## Why does Selling–Delaunay reduction stop, and what Wigner–Seitz cell does it give for rhombohedral antimony?

I am modelling the translation lattice of rhombohedral antimony by three primitive vectors $\mathbf a_1,\mathbf a_2,\mathbf a_3$ of equal length $a$, with the same acute angle $\alpha$ between each pair. I take the assumed round values $a$ = 4.5 Å and $\alpha$ = 57°, so all numbers belong to this model lattice.

To reduce it I set $\mathbf b_i=\mathbf a_i$ for $i=1,2,3$, add $\mathbf b_4=-(\mathbf a_1+\mathbf a_2+\mathbf a_3)$, and form the six products $s_{ij}=\mathbf b_i\cdot\mathbf b_j$ with $i\ne j$. Whenever one of them is positive, say $s_{12}$, the rule is to replace the four vectors by

$$(\mathbf b_1',\mathbf b_2',\mathbf b_3',\mathbf b_4')=(-\mathbf b_1,\ \mathbf b_2,\ \mathbf b_3+\mathbf b_1,\ \mathbf b_4+\mathbf b_1).\tag{1}$$

My first step makes $s_{12}$ negative, but it leaves $s_{14}$ and $s_{23}$ twice as large as the product I removed, so I see no progress.

1. Why must the procedure end with all $s_{ij}\le0$?
2. How do the faces of the Wigner–Seitz cell and its Fedorov type follow from the final products?
3. What are the reduced vectors and the type for my lattice?
4. What are the distances and areas of the faces, and do they reproduce the volume of the primitive cell?

---

## Answer

The quantity that falls at every step is the sum of the four squared lengths. Individual products can rise while it falls.

**Conventions.** The lattice $L$ consists of the integer combinations of three linearly independent vectors in Euclidean space. A *superbase* is a set of four lattice vectors with

$$\mathbf b_1+\mathbf b_2+\mathbf b_3+\mathbf b_4=0,$$

three of which form a basis of $L$. Any three of them then do. The products $s_{ij}=s_{ji}$ have the dimension of area, and the superbase is *obtuse* if all six satisfy $s_{ij}\le0$, right angles included. The *step on* $(i,j)$ reverses $\mathbf b_i$, keeps $\mathbf b_j$, and adds the old $\mathbf b_i$ to the other two vectors, so (1) is the step on $(1,2)$. The Wigner–Seitz cell is the set of points at least as near to the origin as to any other lattice point.

### 1. Why the reduction ends

Take the scalar product of the zero sum with $\mathbf b_i$:

$$|\mathbf b_i|^2=-\sum_{j\ne i}s_{ij}.\tag{2}$$

When the four equations are added, each pair occurs twice, so

$$Q\equiv\sum_{i=1}^4|\mathbf b_i|^2=-2\sum_{i<j}s_{ij}.\tag{3}$$

The new vectors in (1) again sum to zero. They generate the same lattice, because $\mathbf b_1=-\mathbf b_1'$, $\mathbf b_2=\mathbf b_2'$ and $\mathbf b_3=\mathbf b_3'+\mathbf b_1'$. They are therefore a superbase, and its sum of squares is

$$Q'=Q+2|\mathbf b_1|^2+2\,\mathbf b_1\cdot(\mathbf b_3+\mathbf b_4).$$

Inserting $\mathbf b_3+\mathbf b_4=-\mathbf b_1-\mathbf b_2$ gives

$$Q'=Q-2s_{12}.\tag{4}$$

The new products follow from (1) and (2). For example, $s_{13}'=-s_{13}-|\mathbf b_1|^2=s_{12}+s_{14}$. The full set is

$$\begin{aligned}s_{12}'&=-s_{12}, & s_{13}'&=s_{14}+s_{12}, & s_{14}'&=s_{13}+s_{12},\\ s_{34}'&=s_{34}-s_{12}, & s_{23}'&=s_{23}+s_{12}, & s_{24}'&=s_{24}+s_{12}.\end{aligned}\tag{5}$$

You start with $s_{12}=s_{13}=s_{23}>0$, so (5) doubles two products, as you found. By (4), $Q$ has nevertheless decreased.

A decreasing sequence of positive real numbers can be infinite, so the proof also needs the discreteness of the lattice. If $Q_0$ is the starting value, every vector of every later superbase has length at most $\sqrt{Q_0}$. The integer coordinates of a lattice vector are its scalar products with the three fixed dual basis vectors, so they are bounded inside this sphere. The sphere thus contains finitely many lattice vectors, from which finitely many superbases can be formed. Since $Q$ falls strictly, none of them is visited twice.

The procedure therefore stops after finitely many steps, whichever positive product is chosen each time. A further step is possible as long as any product is positive, so **the final superbase is obtuse**.

### 2. Faces and Fedorov type

Write a lattice vector as $\mathbf v=\sum_i n_i\mathbf b_i$ with four integers $n_i$, which are fixed up to the addition of a common integer. Expanding the square and using (2) gives

$$|\mathbf v|^2=\sum_{i<j}(-s_{ij})\,(n_i-n_j)^2.\tag{6}$$

For an obtuse superbase no term of this sum is negative.

A face of the cell lies in the bisecting plane of some lattice vector $\mathbf v$. Inversion through $\mathbf v/2$ maps the lattice onto itself and exchanges $0$ with $\mathbf v$, so such a face is centred on $\mathbf v/2$. It exists if and only if $\mathbf v/2$ is strictly nearer to $0$ and $\mathbf v$ than to every other lattice point $\mathbf w$, that is,

$$|\mathbf v-2\mathbf w|>|\mathbf v|\qquad\text{for all }\mathbf w\in L,\ \mathbf w\ne0,\mathbf v.$$

This is Voronoi's criterion: $\pm\mathbf v$ must be shorter than all other members of the class $\mathbf v+2L$.

There are eight such classes. The class $2L$ contains the zero vector and gives no face. Each of the other seven corresponds to a split of the indices 1, 2, 3, 4 into two nonempty groups, those with odd $n_i$ and those with even $n_i$. Across the split $(n_i-n_j)^2\ge1$, and within a group $(n_i-n_j)^2\ge0$. All terms of (6) reach these bounds together when $n_i=1$ on one group $S$ and $n_i=0$ on the other. Hence $\mathbf b_S=\sum_{i\in S}\mathbf b_i$ is a shortest vector of its class, and every face comes from one of the seven vectors

$$\mathbf b_1,\quad\mathbf b_2,\quad\mathbf b_3,\quad\mathbf b_4,\quad\mathbf b_1+\mathbf b_2,\quad\mathbf b_1+\mathbf b_3,\quad\mathbf b_1+\mathbf b_4\tag{7}$$

or from its negative. The other three pair sums are among these negatives; for example, $\mathbf b_2+\mathbf b_3=-(\mathbf b_1+\mathbf b_4)$.

To find which candidates give faces, form a graph on the four indices, with a line joining $i$ and $j$ whenever $s_{ij}<0$. The graph is connected, since a split crossed by no line would have $|\mathbf b_S|=0$ by (6). There are two cases for a split.

- If each group is connected by its own lines, a shortest vector must have $n_i$ constant on each group, with the two constants differing by 1. This leaves $\pm\mathbf b_S$, which give a pair of faces.
- If one group, say $S$, falls into two parts $S'$ and $S''$ with no line between them, then $\mathbf b_{S'}\cdot\mathbf b_{S''}=0$. The vector $\mathbf b_{S'}-\mathbf b_{S''}$ is in the same class as $\mathbf b_S$ and has the same length, so there is no face.

Up to relabelling, this gives five cases, which are the five combinatorial types of Fedorov's classification:

| Vanishing products | Candidates without a face | Faces | Type |
|---|---|---|---|
| none | none | 14 | truncated octahedron |
| $s_{12}$ | $\mathbf b_1+\mathbf b_2$ | 12 | elongated dodecahedron |
| $s_{13},s_{24}$ (no common index) | $\mathbf b_1+\mathbf b_3$ | 12 | rhombic dodecahedron |
| $s_{12},s_{13}$ (common index) | $\mathbf b_4,\ \mathbf b_1+\mathbf b_2,\ \mathbf b_1+\mathbf b_3$ | 8 | hexagonal prism |
| three, graph connected | four of the seven | 6 | parallelepiped |

In the last row the graph is a chain or a star, and a split into two connected groups is made by cutting one of its three lines. Four or more zeros would disconnect the graph.

The two cases with twelve faces differ in the class that gives no face. For $s_{12}=0$ it has the four shortest vectors $\pm\mathbf b_1\pm\mathbf b_2$. Four cells then meet along an edge, the feature that distinguishes the elongated from the rhombic dodecahedron. For $s_{13}=s_{24}=0$ it has six, $\pm\mathbf b_1\pm\mathbf b_3$ and $\pm(\mathbf b_2-\mathbf b_4)$, and six cells meet at a vertex.

### 3. Reduction of the antimony model

Put $c=\cos\alpha$, so that an acute angle means $0<c<1$. Your data give $c$ = 0.5446, $a^2$ = 20.25 Å² and $\mathbf a_i\cdot\mathbf a_j=ca^2$ = 11.03 Å² for $i\ne j$.

Taking a largest positive product at each stage produces these superbases:

| Stage | $\mathbf b_1$ | $\mathbf b_2$ | $\mathbf b_3$ | $\mathbf b_4$ | Next step on |
|---|---|---|---|---|---|
| 0 | $\mathbf a_1$ | $\mathbf a_2$ | $\mathbf a_3$ | $-\mathbf a_1-\mathbf a_2-\mathbf a_3$ | (1, 2) |
| 1 | $-\mathbf a_1$ | $\mathbf a_2$ | $\mathbf a_1+\mathbf a_3$ | $-\mathbf a_2-\mathbf a_3$ | (1, 4) |
| 2 | $\mathbf a_1$ | $\mathbf a_2-\mathbf a_1$ | $\mathbf a_3$ | $-\mathbf a_2-\mathbf a_3$ | (1, 3) |
| 3 | $-\mathbf a_1$ | $\mathbf a_2$ | $\mathbf a_3$ | $\mathbf a_1-\mathbf a_2-\mathbf a_3$ | (2, 3) |
| 4 | $\mathbf a_2-\mathbf a_1$ | $-\mathbf a_2$ | $\mathbf a_3$ | $\mathbf a_1-\mathbf a_3$ | none |

Their products and sums of squares, in units of $a^2$, are:

| Stage | $s_{12}$ | $s_{13}$ | $s_{14}$ | $s_{23}$ | $s_{24}$ | $s_{34}$ | $Q$ |
|---|---|---|---|---|---|---|---|
| 0 | $c$ | $c$ | $-1-2c$ | $c$ | $-1-2c$ | $-1-2c$ | $6+6c$ |
| 1 | $-c$ | $-1-c$ | $2c$ | $2c$ | $-1-c$ | $-1-3c$ | $6+4c$ |
| 2 | $c-1$ | $c$ | $-2c$ | $0$ | $c-1$ | $-1-c$ | $6$ |
| 3 | $-c$ | $-c$ | $2c-1$ | $c$ | $-1$ | $-1$ | $6-2c$ |
| 4 | $c-1$ | $0$ | $c-1$ | $-c$ | $0$ | $c-1$ | $6-4c$ |

With your numbers, each step lowers $Q$ by twice the product removed, as (4) requires:

| Step | Product removed (Å²) | $Q$ before (Å²) | $Q$ after (Å²) |
|---|---|---|---|
| 0 → 1 | 11.03 | 187.67 | 165.62 |
| 1 → 2 | 22.06 | 165.62 | 121.50 |
| 2 → 3 | 11.03 | 121.50 | 99.44 |
| 3 → 4 | 11.03 | 99.44 | 77.38 |

Stage 4 is obtuse, with $s_{12}=s_{14}=s_{34}$ = -9.22 Å², $s_{23}$ = -11.03 Å² and $s_{13}=s_{24}=0$. The two zeros have no common index, so **the cell is of the rhombic dodecahedron type**.

The seven vectors (7) fall into three sets:

- $\mathbf b_2=-\mathbf a_2$, $\mathbf b_3=\mathbf a_3$ and $\mathbf b_1+\mathbf b_2=-\mathbf a_1$ have length $a$ and give six faces.
- $\mathbf b_1=\mathbf a_2-\mathbf a_1$, $\mathbf b_4=\mathbf a_1-\mathbf a_3$ and $\mathbf b_1+\mathbf b_4=\mathbf a_2-\mathbf a_3$ have length $d=a\sqrt{2(1-c)}$ = 4.294 Å and give six more.
- $\mathbf b_1+\mathbf b_3=\mathbf a_2+\mathbf a_3-\mathbf a_1$ has length $a\sqrt{3-2c}$ = 6.220 Å and gives no face.

### 4. Face areas and volume

Let $\hat{\mathbf z}$ point along the threefold axis $\mathbf a_1+\mathbf a_2+\mathbf a_3$, called vertical, and write

$$\mathbf a_i=\rho\,\mathbf e_i+h\,\hat{\mathbf z},$$

where the $\mathbf e_i$ are horizontal unit vectors with $\mathbf e_i\cdot\mathbf e_j=-1/2$ for $i\ne j$. The conditions $\rho^2+h^2=a^2$ and $h^2-\rho^2/2=ca^2$ give

$$\rho=a\sqrt{\frac{2(1-c)}{3}},\qquad h=a\sqrt{\frac{1+2c}{3}},$$

so $\rho$ = 2.479 Å and $h$ = 3.755 Å.

The six vectors $\pm(\mathbf a_i-\mathbf a_j)$ are horizontal and have length $d=\sqrt3\,\rho$. Their bisecting planes bound a regular hexagonal prism of side $\rho$, with vertical edges through the points $\pm\rho\,\mathbf e_i$. The three planes $\mathbf r\cdot\mathbf a_i=a^2/2$ close it at the top, and the three planes $-\mathbf r\cdot\mathbf a_i=a^2/2$ close it at the bottom.

**Side faces.** On the edge $\mathbf r=\rho\,\mathbf e_1+z\,\hat{\mathbf z}$, the plane of $\mathbf a_1$ sets the upper end $z_+$, and the planes of $-\mathbf a_2$ and $-\mathbf a_3$ set the lower end $z_-$:

$$\rho^2+hz_+=\frac{a^2}{2},\qquad\frac{\rho^2}{2}-hz_-=\frac{a^2}{2}.$$

Thus $z_+=(h^2-\rho^2)/(2h)$ and $z_-=-h/2$. The lower end is the point $(\mathbf a_1-\mathbf a_2-\mathbf a_3)/2=-(\mathbf b_1+\mathbf b_3)/2$, the vertex at which the bisecting plane of $-(\mathbf b_1+\mathbf b_3)$ touches the cell. The edge has length

$$\ell=z_+-z_-=\frac{ca^2}{h},$$

which is 2.937 Å. By the threefold rotation and the inversion, all six vertical edges have this length. Each side face is therefore a parallelogram of area

$$A_{\rm side}=\rho\,\ell=\frac{\rho\,c\,a^2}{h}.$$

**Cap faces.** Each cap face projects vertically onto one third of the hexagon, a rhombus of area $\sqrt3\,\rho^2/2$. The cosine of the angle between its normal and the axis is $h/a$, so

$$A_{\rm cap}=\frac{\sqrt3\,\rho^2a}{2h}.$$

| Faces | Number | Distance from origin (Å) | Area of each (Å²) |
|---|---|---|---|
| caps, from $\pm\mathbf a_i$ | 6 | 2.250 | 6.379 |
| sides, from $\pm(\mathbf a_i-\mathbf a_j)$ | 6 | 2.147 | 7.282 |

**Volume.** Divide the cell into twelve pyramids with their apex at the origin and heights $a/2$ or $d/2$:

$$V=aA_{\rm cap}+dA_{\rm side}=\frac{\sqrt3\,\rho^2a^2}{2h}\,(1+2c)=a^3(1-c)\sqrt{1+2c}.$$

The caps contribute 28.71 Å³ and the sides 31.27 Å³, for a total of **59.98 Å³**. The volume of the primitive cell is the square root of the Gram determinant,

$$\det(\mathbf a_i\cdot\mathbf a_j)=a^6(1-c)^2(1+2c).$$

This gives 59.98 Å³, so the two volumes agree.

**Range of validity.** Parts 1 and 2 hold for any three-dimensional lattice. In parts 3 and 4 the products removed are $ca^2$ or $2ca^2$, and the nonzero final products are $-ca^2$ and $-(1-c)a^2$. The same four steps and the same Fedorov type therefore hold for every $0<c<1$. At $c=1/2$ the lengths $d$ and $a$ cross with no change of type; your model has $c>1/2$, so its side faces are the nearer ones. As $c\to0$, the final $s_{23}$ becomes a third zero, $\ell$ and the side faces shrink to nothing, and the six cap faces form a cube.

The angle $\alpha$ runs through the acute range in the plot, which shows the areas of one cap face and one side face at fixed $a$ = 4.5 Å. The curves cross at $c=1/2$, or $\alpha$ = 60°, where all twelve faces have the same area; your model at 57° lies just below this angle, so its side faces are slightly the larger. Towards the right angle $A_{\rm side}$ falls to zero, while $A_{\rm cap}$ rises to $a^2$ = 20.25 Å², the face of the cube.

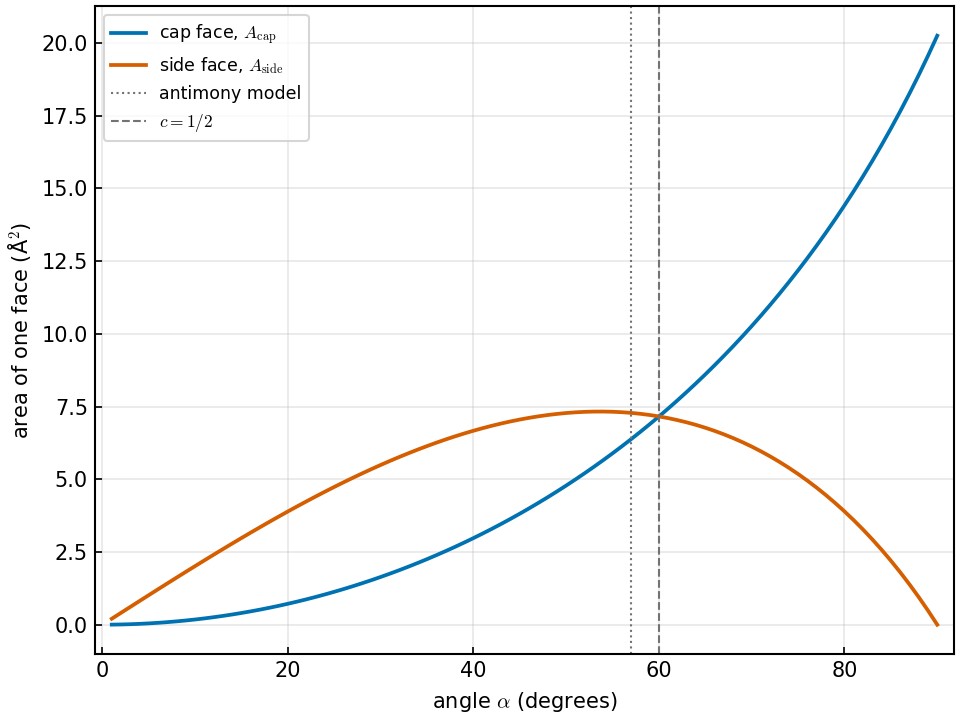

